# Why does directional etching leave the radius of a trench floor unchanged?

**Question.** I am modelling a rounded trench floor in silicon that is etched in cycles: Cl₂ modifies the surface, then Ar⁺ ions remove the modified material. My normal etch per cycle depends on the surface tilt $\theta$ as

$$V(\theta)=i+v\cos\theta .$$

I was told that the radius of curvature grows by $V+V''$ per cycle, which leaves just $i$. Where does the second derivative come from? And how can the directional part remove silicon without rounding the floor?

---

**Answer.** The directional part moves every point of the profile down by the same distance $v$, and a translation keeps all radii. The isotropic part moves the profile outward by $i$, which adds $i$ to each radius. The term $V''$ does the bookkeeping between the two. The derivation follows the tangent lines of the profile.

## Conventions and premises

The trench is uniform along its length, so its cross-section is a plane curve. Let $x$ point to the right and $y$ up, with gas above the floor and silicon below. Follow the floor from left to right and let $\theta$ be the angle, in radians, of its tangent above the $x$ axis. The unit tangent and the unit normal into the silicon are

$$\mathbf t=(\cos\theta,\ \sin\theta),\qquad \mathbf m=(\sin\theta,\ -\cos\theta).$$

They satisfy

$$\mathbf m'=\mathbf t,\qquad \mathbf t'=-\mathbf m, \tag{1}$$

where a prime means $d/d\theta$. The bottom of the pit has $\theta=0$, and a vertical right wall has $\theta=\pi/2$.

The premises are:

1. The floor is smooth and curves upward throughout, so $\theta$ increases with arc length $s$ and the radius of curvature $R=ds/d\theta$ is positive.
2. The surface recedes along $\mathbf m$ by $V(\theta)$ per cycle, where $V$ is a twice differentiable function of the local tilt and of nothing else. Between whole cycles the motion is interpolated continuously: with $\tau$ as the cycle count, the normal speed is $V(\theta)$ per unit of $\tau$.
3. Ions arrive vertically, nothing overhangs the floor, and neither reflected ions nor redeposited material contribute.

The form $i+v\cos\theta$ needs one more premise: each ion removes the same volume, and the modified layer is not exhausted during the removal step. A surface strip of length $ds$ intercepts a beam of width $ds\cos\theta$. The ion dose per surface area, and with it the ion-driven recession, is therefore proportional to $\cos\theta$. Its value on a horizontal surface is called $v$. The remaining part $i>0$ is removal that is equal at all tilts.

## Step 1: the radius from the tangent lines

Label each point of the floor by its tilt and write its position as $\mathbf X(\theta)$. Define

$$h(\theta)=\mathbf X(\theta)\cdot\mathbf m(\theta).$$

This is the signed distance from the origin to the tangent line with tilt $\theta$, measured along $\mathbf m$.

Because $d\mathbf X/ds=\mathbf t$ and $ds/d\theta=R$, we have $\mathbf X'=R\,\mathbf t$. Differentiating $h$ with (1) gives

$$h'=R\,\mathbf t\cdot\mathbf m+\mathbf X\cdot\mathbf t=\mathbf X\cdot\mathbf t,$$

since $\mathbf t$ and $\mathbf m$ are perpendicular. Differentiating again gives

$$h''=R\,\mathbf t\cdot\mathbf t-\mathbf X\cdot\mathbf m=R-h.$$

Hence

$$R=h+h''. \tag{2}$$

The two projections $h$ and $h'$ also give back the curve itself:

$$\mathbf X=h\,\mathbf m+h'\,\mathbf t. \tag{3}$$

As an example, take the parabolic floor $y=x^2/(2L)$. Its slope is $x/L=\tan\theta$, so $x=L\tan\theta$ and $y=\tfrac12L\tan^2\theta$. Then

$$h=x\sin\theta-y\cos\theta=\frac{L\sin^2\theta}{2\cos\theta},$$

and (2) gives $R=L/\cos^3\theta$. At the bottom this is $L$, in agreement with $1/y''(x)=L$ there.

## Step 2: how the tangent lines move

Now let the profile depend on $\tau$ and write $\mathbf X(\theta,\tau)$. Consider a marker that stays on the surface and travels along the local normal. By premise 2 its velocity is $V\mathbf m$. Its tilt may change on the way, so by the chain rule

$$V\,\mathbf m=\frac{\partial\mathbf X}{\partial\tau}+R\,\mathbf t\,\frac{d\theta}{d\tau}. \tag{4}$$

Take the component along $\mathbf m$. The last term drops out, and since $\mathbf m$ is constant at fixed $\theta$,

$$V(\theta)=\frac{\partial\mathbf X}{\partial\tau}\cdot\mathbf m=\frac{\partial h}{\partial\tau}.$$

The right-hand side is taken at fixed tilt, and $V$ does not depend on $\tau$. Integrating over $N$ cycles gives

$$h_N(\theta)=h_0(\theta)+N\,V(\theta). \tag{5}$$

Each tangent line keeps its direction and moves by $V(\theta)$ per cycle.

## Step 3: the radius rule

Insert (5) into (2):

$$\boxed{R_N(\theta)=R_0(\theta)+N\left[V(\theta)+V''(\theta)\right]} \tag{6}$$

Insert (5) into (3) to get the positions:

$$\mathbf X_N=\mathbf X_0+N\left(V\,\mathbf m+V'\,\mathbf t\right). \tag{7}$$

Equation (7) shows where $V''$ comes from. Neighbouring tilts are displaced differently, and the derivative of the displacement per cycle is

$$\left(V\mathbf m+V'\mathbf t\right)'=V'\mathbf m+V\mathbf t+V''\mathbf t-V'\mathbf m=(V+V'')\,\mathbf t .$$

The arc between $\theta$ and $\theta+d\theta$ thus lengthens by $(V+V'')\,d\theta$ per cycle. The part $V$ is the spreading of the normals. The part $V''$ is the change of the sideways shift $V'$ from one tilt to the next.

Rule (6) holds as long as the right-hand side stays positive at every tilt of the floor, as premise 1 requires.

## Step 4: the isotropic and directional parts

For $V=i+v\cos\theta$ the derivatives are $V'=-v\sin\theta$ and $V''=-v\cos\theta$. Therefore

$$V+V''=i,\qquad R_N(\theta)=R_0(\theta)+N\,i. \tag{8}$$

Since $i>0$, the radius stays positive for every $N$. The displacement per cycle in (7) becomes

$$V\mathbf m+V'\mathbf t=i\,\mathbf m+v\left(\cos\theta\sin\theta-\sin\theta\cos\theta,\ -\cos^2\theta-\sin^2\theta\right)=i\,\mathbf m+v\,(0,-1).$$

The directional part is a rigid downward shift by $v$, the same for every tilt. This answers the second half of the question: the normal recession $v\cos\theta$ does vary along the floor, but it varies as the normal component of one common displacement.

The vertical speed of the profile at fixed $x$ shows the same thing. A normal recession $V$ lowers the surface vertically by $V/\cos\theta$ per cycle, and $1/\cos\theta=\sqrt{1+(\partial y/\partial x)^2}$ for $|\theta|<\pi/2$. So

$$\frac{\partial y}{\partial\tau}=-v-i\sqrt{1+\left(\frac{\partial y}{\partial x}\right)^2}. \tag{9}$$

The $v$ term does not contain the slope, so it cannot change the shape.

## Which points are being compared?

The radii in (6) belong to points of equal tilt before and after etching. A marker that starts away from the bottom ($\theta\neq0$) and travels along the normal changes its tilt. The component of (4) along $\mathbf t$, with $\partial\mathbf X/\partial\tau\cdot\mathbf t=V'$ from (7), gives

$$\frac{d\theta}{d\tau}=-\frac{V'}{R}=\frac{v\sin\theta}{R}.$$

The marker therefore moves towards steeper parts of the floor. On the parabola, where $R_0=L/\cos^3\theta$, it meets larger radii there, and its radius grows faster than $i$ per cycle. On a circular arc $R$ does not depend on $\theta$, so the distinction disappears as long as the marker stays on the arc.

## What happens for other angular laws?

Suppose all radii are to grow by the same amount $c$ per cycle. Then $V+V''=c$, a linear differential equation with the general solution

$$V=c+a\cos\theta+b\sin\theta .$$

By (7), the last two terms displace the profile by $(b,-a)$ per cycle. Equal growth at all tilts thus means an isotropic recession plus a translation.

Two changes of the removal premise show how much depends on the angular law.

**The ions exhaust the modified layer.** If a layer of thickness $d$ is removed completely at every tilt of the floor, then $V=d$ and $V''=0$. The radius grows by the full $d$ per cycle, even though the ions arrive vertically.

**The volume removed per ion falls as $\cos\theta$.** Together with the cosine of the dose this gives $V=i+w\cos^2\theta$, with $w>0$ the ion-driven recession of a horizontal surface. Using $V''=-2w\cos2\theta$,

$$V+V''=i+w\left(2-3\cos^2\theta\right). \tag{10}$$

At the bottom the radius changes by $i-w$ per cycle. If $w>i$, the bottom sharpens. For a floor that starts as a circular arc of radius $R_0$, the growth (10) is smallest at $\theta=0$, so the radius vanishes there first, after

$$N_*=\frac{R_0}{w-i}$$

cycles. Rule (6) applies before that point.

## Numerical illustration: a semicircular floor in silicon

Take a silicon trench with vertical walls and a semicircular floor of radius $R_0=$ 20 nm, so the walls are initially 40 nm apart. The mask has been stripped, and the walls are tall enough that their top edges do not reach the floor arc during the run. The model uses an assumed isotropic part $i=$ 0.02 nm and an assumed directional part $v=$ 0.5 nm per cycle. The run has $N=$ 50 cycles.

The terms of the rule at four tilts are:

| Tilt $\theta$ | $V$ (nm per cycle) | $V''$ (nm per cycle) | $V+V''$ (nm per cycle) |
|---|---|---|---|
| $0$ | 0.520 | -0.500 | 0.020 |
| $\pi/6$ | 0.453 | -0.433 | 0.020 |
| $\pi/4$ | 0.374 | -0.354 | 0.020 |
| $\pi/3$ | 0.270 | -0.250 | 0.020 |

The normal etch varies with tilt, while the sum in the last column is $i$ in every row.

With the origin at the initial centre of the semicircle, the floor after $\tau$ cycles is

$$y(x,\tau)=-v\tau-\sqrt{(R_0+i\tau)^2-x^2}.$$

To verify this, write $\rho=R_0+i\tau$. Then $\partial y/\partial x=x/\sqrt{\rho^2-x^2}$, so $\sqrt{1+(\partial y/\partial x)^2}=\rho/\sqrt{\rho^2-x^2}$. The time derivative is $-v-i\rho/\sqrt{\rho^2-x^2}$, as (9) demands. At the walls $\cos\theta=0$, so they recede by $i$ per cycle and stay tangent to the arc.

After the run:

- The floor radius is $R_N=R_0+Ni=$ 21 nm.
- The walls are $2R_N=$ 42 nm apart.
- The bottom has descended by $D=N(i+v)=$ 26 nm, measured from a fixed height in the wafer.

Leaving out $V''$ would add $N\,V(0)$ to the radius at the bottom and predict 46 nm there.

The plot below shows the floor before and after 50 cycles, for $R_0=$ 20 nm, $i=$ 0.02 nm and $v=$ 0.5 nm per cycle, together with an arc through the same final lowest point that has the radius predicted without $V''$. The etched floor lies deeper but keeps nearly its initial shape, whereas the arc without $V''$ is much flatter.

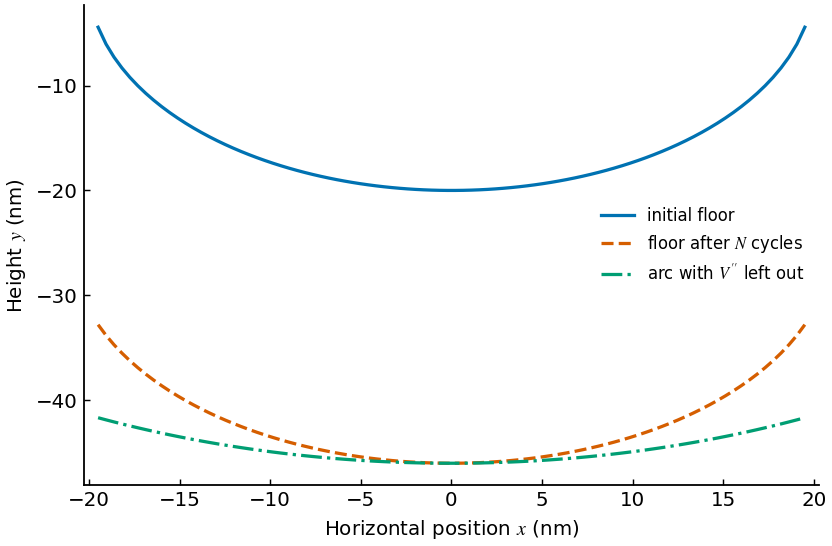

A separate check uses three points of the final floor. By (7), the points with tilts $\pm\pi/3$ end at $x=\pm$ 18.2 nm, a height 10.5 nm above the bottom. A circle through points at horizontal distance $x$ and height $g$ from its lowest point has radius $(x^2+g^2)/(2g)$, which here is 21 nm, equal to $R_N$.

The radius has grown by the fraction $i/(i+v)=$ 3.85 % of the descent of the bottom. The relation can also be inverted: in this model a radius increase $\Delta R$ and a descent $D$ over $N$ cycles give $i=\Delta R/N$ and $v=(D-\Delta R)/N$.